TRIPLE MODULAR REDUNDANCY: LIMITS, SCALING AND CROSSOVER TIME

1. Model and conventions

Three identical processors of a flight computer run the same task. A voter passes on the majority output.

Premises:
– Each processor works at t = 0 and fails permanently at a constant rate λ. There is no repair.
– Failures are statistically independent.
– The system works if and only if at least two processors work.
– The voter is perfect in sections 1 to 6. Section 7 gives it a failure rate.

Reliability means the probability of no system failure up to time t. One processor (simplex) has R = exp(−λt). Adding the cases "three work" and "exactly two work" gives

R_TMR = R³ + 3R²(1 − R) = 3R² − 2R³.

Failure probabilities are q = 1 − R for simplex and Q = 1 − R_TMR for the triplicated system. MTTF is the mean time to first system failure, equal to the integral of the reliability over t from 0 to ∞.

2. Dimensional analysis

The inputs are λ (1/time) and t (time). They form one dimensionless group,

x = λt.

Hence every probability is a function of x, and every characteristic time is a pure number divided by λ:

R_TMR = 3e^(−2x) − 2e^(−3x),  t_c = x_c/λ,  MTTF = C/λ.

Halving λ doubles every characteristic time. The limits λ → 0 at fixed t and t → 0 at fixed λ are the same limit, x → 0. What remains is to find x_c, C and the behaviour at both ends of x.

3. The crossover

Subtract the simplex reliability and factor:

D = R_TMR − R = R(1 − R)(2R − 1).

For 0 < R < 1 the first two factors are positive, so D has the sign of 2R − 1. TMR is better while R > 1/2 and worse once R < 1/2. With R = e^(−x):

x_c = ln 2 = 0.693,  t_c = ln 2/λ.

Both reliabilities equal 1/2 at that moment. The condition R = 1/2 did not use the exponential law: for any continuous, strictly decreasing R(t) that starts at 1 and tends to 0, the crossover is the median life of one module.

Near the crossover put x = ln 2 + δ with |δ| ≪ 1. Then 2R − 1 = e^(−δ) − 1 and R(1 − R) = [1 − (2R − 1)²]/4, so

D = −δ/4 + δ²/8 + O(δ³).

Largest gain and loss: put s = 2R − 1, which gives D = s(1 − s²)/4. The derivative vanishes at s = ±1/√3.
– Gain: D = +√3/18 = 0.0962 at x = ln(3 − √3) = 0.237.
– Loss: D = −√3/18 at x = ln(3 + √3) = 1.55.

The two extremes have equal size, because D is odd in s.

4. Small x: short missions or reliable modules

Expand the exponentials:

Q = 3x² − 5x³ + O(x⁴),  q = x − x²/2 + O(x³).

The linear term of Q cancels because one failure is outvoted. The leading term counts three pairs, each with failure probability x². Halving λ at fixed t therefore halves q but quarters Q, to leading order.

The ratio of failure probabilities is

Q/q = 3q − 2q² = 3x − 7x²/2 + O(x³).

Now fix an allowed failure probability ε ≪ 1 and ask for the mission length.

Simplex: x₁ = −ln(1 − ε) = ε + ε²/2 + O(ε³).

TMR: set w = √(ε/3). The equation 3x²(1 − 5x/3) = 3w² gives x = w(1 − 5x/3)^(−1/2) to this order, hence

x₃ = w + 5w²/6 + O(w³) = √(ε/3) + 5ε/18 + O(ε^(3/2)).

The mission is longer by the factor x₃/x₁ ≈ 1/√(3ε), which grows as the requirement tightens.

5. Large x: long missions or poor modules

Take out the slower exponential:

R_TMR = 3e^(−2x)[1 − (2/3)e^(−x)],  R_TMR/R = 3e^(−x) − 2e^(−2x).

The ratio tends to zero as 3e^(−x). The failure rate of the surviving system shows why. A system failure occurs from the state with two working modules, at rate 2λ. Given that the system is up, that state has probability 3(1 − R)/(3 − 2R). So the hazard rate is

h = 6λ(1 − e^(−x))/(3 − 2e^(−x)).

Its limits are
– x ≪ 1: h = λ(6x − 15x² + …);
– x ≫ 1: h = 2λ(1 − e^(−x)/3 + …).

At late times a surviving system has most probably lost one module and needs both others.

Hazard crossover: h = λ at e^(−x) = 3/4, so x_h = ln(4/3) = 0.288. Since d ln(R_TMR/R)/dt = λ − h, the ratio R_TMR/R peaks there, at 9/8. From x_h to x_c the triplicated system has the higher hazard rate but still the higher reliability.

Leading forms do not locate the reliability crossover. Equating the small-x forms, 3x² = x, gives x = 1/3. Equating the large-x forms, 3e^(−2x) = e^(−x), gives x = ln 3. The true value ln 2 lies between them.

6. Mean time to failure

Integrate term by term:

MTTF = 3/(2λ) − 2/(3λ) = 5/(6λ).

Simplex has 1/λ, so TMR has the shorter mean life. The integral of D over x splits at the crossover. With dx = −dR/R:

gain, 0 < x < ln 2: ∫ (1 − R)(2R − 1) dR from 1/2 to 1 = +1/24;
loss, x > ln 2: the same integrand from 0 to 1/2 = −5/24.

The sum is −1/6 = 5/6 − 1. The late loss outweighs the early gain five to one. A mean life thus ranks the two designs oppositely to their reliability at any 0 < t < t_c.

7. A voter that can fail

Let the voter fail permanently and independently at constant rate λ_v, and let its failure stop the system. A second dimensionless group appears:

κ = λ_v/λ,  R_s = e^(−κx)(3e^(−2x) − 2e^(−3x)).

Short times. Expansion gives

1 − R_s = κx + (3 − κ²/2)x² + O(x³).

For κ ≪ 1 and x ≪ 1 this is κx + 3x², or λ_v t + 3λ²t². The two terms are equal at

x_v = κ/3,  t_v = λ_v/(3λ²).

Below t_v the voter dominates the failure probability; above it, pairs of modules do. At fixed t and λ_v the same balance reads λ_× = √(λ_v/(3t)). Reducing λ far below λ_× leaves the floor λ_v t.

Bound on the gain. For 0 < κ < 1, Bernoulli's inequality gives R^κ ≤ 1 − κ(1 − R). Since R_s ≤ R^κ, it follows that 1 − R_s ≥ κq. The failure probability can fall by at most the factor 1/κ relative to simplex.

Crossover with simplex. Let g = 3e^(−x) − 2e^(−2x). The condition R_s = R is κx = ln g. The slope of ln g is (4R − 3)/(3 − 2R), which increases with R and so decreases with x. Thus ln g is strictly concave, starts at zero with slope 1, and ends with slope −1. There is one positive crossover for 0 ≤ κ < 1 and none for κ ≥ 1.
– κ ≪ 1: the slope of ln g at ln 2 is −1/2, so x_c = (1 − 2κ) ln 2 + O(κ²).
– κ → 1 from below: ln g = x − 3x² + O(x³), so x_c ≈ (1 − κ)/3.

A voter as failure-prone as one module removes the benefit at every t > 0.

Mean life:

λ·MTTF = 3/(2 + κ) − 2/(3 + κ) = (5 + κ)/[(2 + κ)(3 + κ)].

– κ ≪ 1: 5/6 − 19κ/36 + O(κ²).
– κ ≫ 1: (1/κ)(1 − 6/κ² + …), the life of the voter.

Mission length at allowed failure probability ε. Solving κx + 3x² = ε, with κ ≪ 1 and x ≪ 1:

x_ε = [√(κ² + 12ε) − κ]/6.

– ε ≪ κ²/12: x_ε = ε/κ − 3ε²/κ³ + …, linear in ε.
– ε ≫ κ²/12: x_ε = √(ε/3) − κ/6 + …, the square-root law. The term −κ/6 leads the correction if also κ ≫ ε.

The voter and pair terms are equal at x_ε = κ/3, that is, at ε = 2κ²/3.

8. Numbers for a model flight computer

Take an assumed processor failure rate λ = 10⁻⁸ s⁻¹ and an assumed voter ratio κ = 0.01. The results belong to this model.

Characteristic times:
– Voter-to-pair changeover t_v: 3.33 × 10⁵ s.
– Crossover, perfect voter: 6.93 × 10⁷ s, or 1.93 × 10⁴ hours.
– Crossover, failing voter: 6.79 × 10⁷ s.
– MTTF, simplex: 1.00 × 10⁸ s.
– MTTF, TMR with perfect voter: 8.33 × 10⁷ s.
– MTTF, TMR with failing voter: 8.28 × 10⁷ s.

Failure probabilities for three mission lengths:

t (s) | x | simplex | TMR, perfect voter | TMR, failing voter
3.6 × 10⁴ | 3.60 × 10⁻⁴ | 3.60 × 10⁻⁴ | 3.89 × 10⁻⁷ | 3.99 × 10⁻⁶
10⁷ | 0.100 | 0.0952 | 0.0254 | 0.0264
10⁸ | 1 | 0.632 | 0.694 | 0.697

First row: a flight of 10 hours. Triplication lowers the failure probability by a factor 926 with a perfect voter and 90.2 with the failing one. The flight is shorter than t_v, so the voter sets the leading term. The balance rate is λ_× = 3.04 × 10⁻⁸ s⁻¹, above the assumed λ.

Second row: the mission is longer than t_v and shorter than both crossovers. Module pairs dominate, and TMR still wins.

Third row: the mission is past both crossovers, and simplex has the lowest failure probability.

The plot below shows the failure probability against mission length for the three designs, with λ = 10⁻⁸ s⁻¹ and κ = 0.01 held fixed. Well below t_v the curve for the failing voter runs parallel to the simplex curve, while the one for the perfect voter keeps falling as t². Above t_v the two TMR curves draw together, and near t_c both meet the simplex curve.

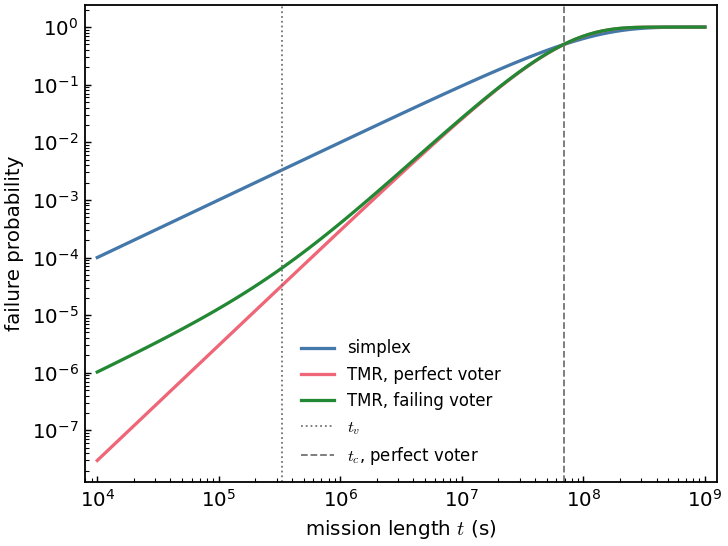

Allowed failure probability ε = 10⁻⁶:
– Simplex: 100 s.
– TMR, perfect voter: 5.78 × 10⁴ s.
– TMR, failing voter: 9720 s.

Here 2κ²/3 = 6.67 × 10⁻⁵ exceeds ε, so in the last entry the voter term is larger than the pair term.

Scaling rule: at fixed κ, reducing λ tenfold multiplies all these times by ten and leaves every probability at given x unchanged.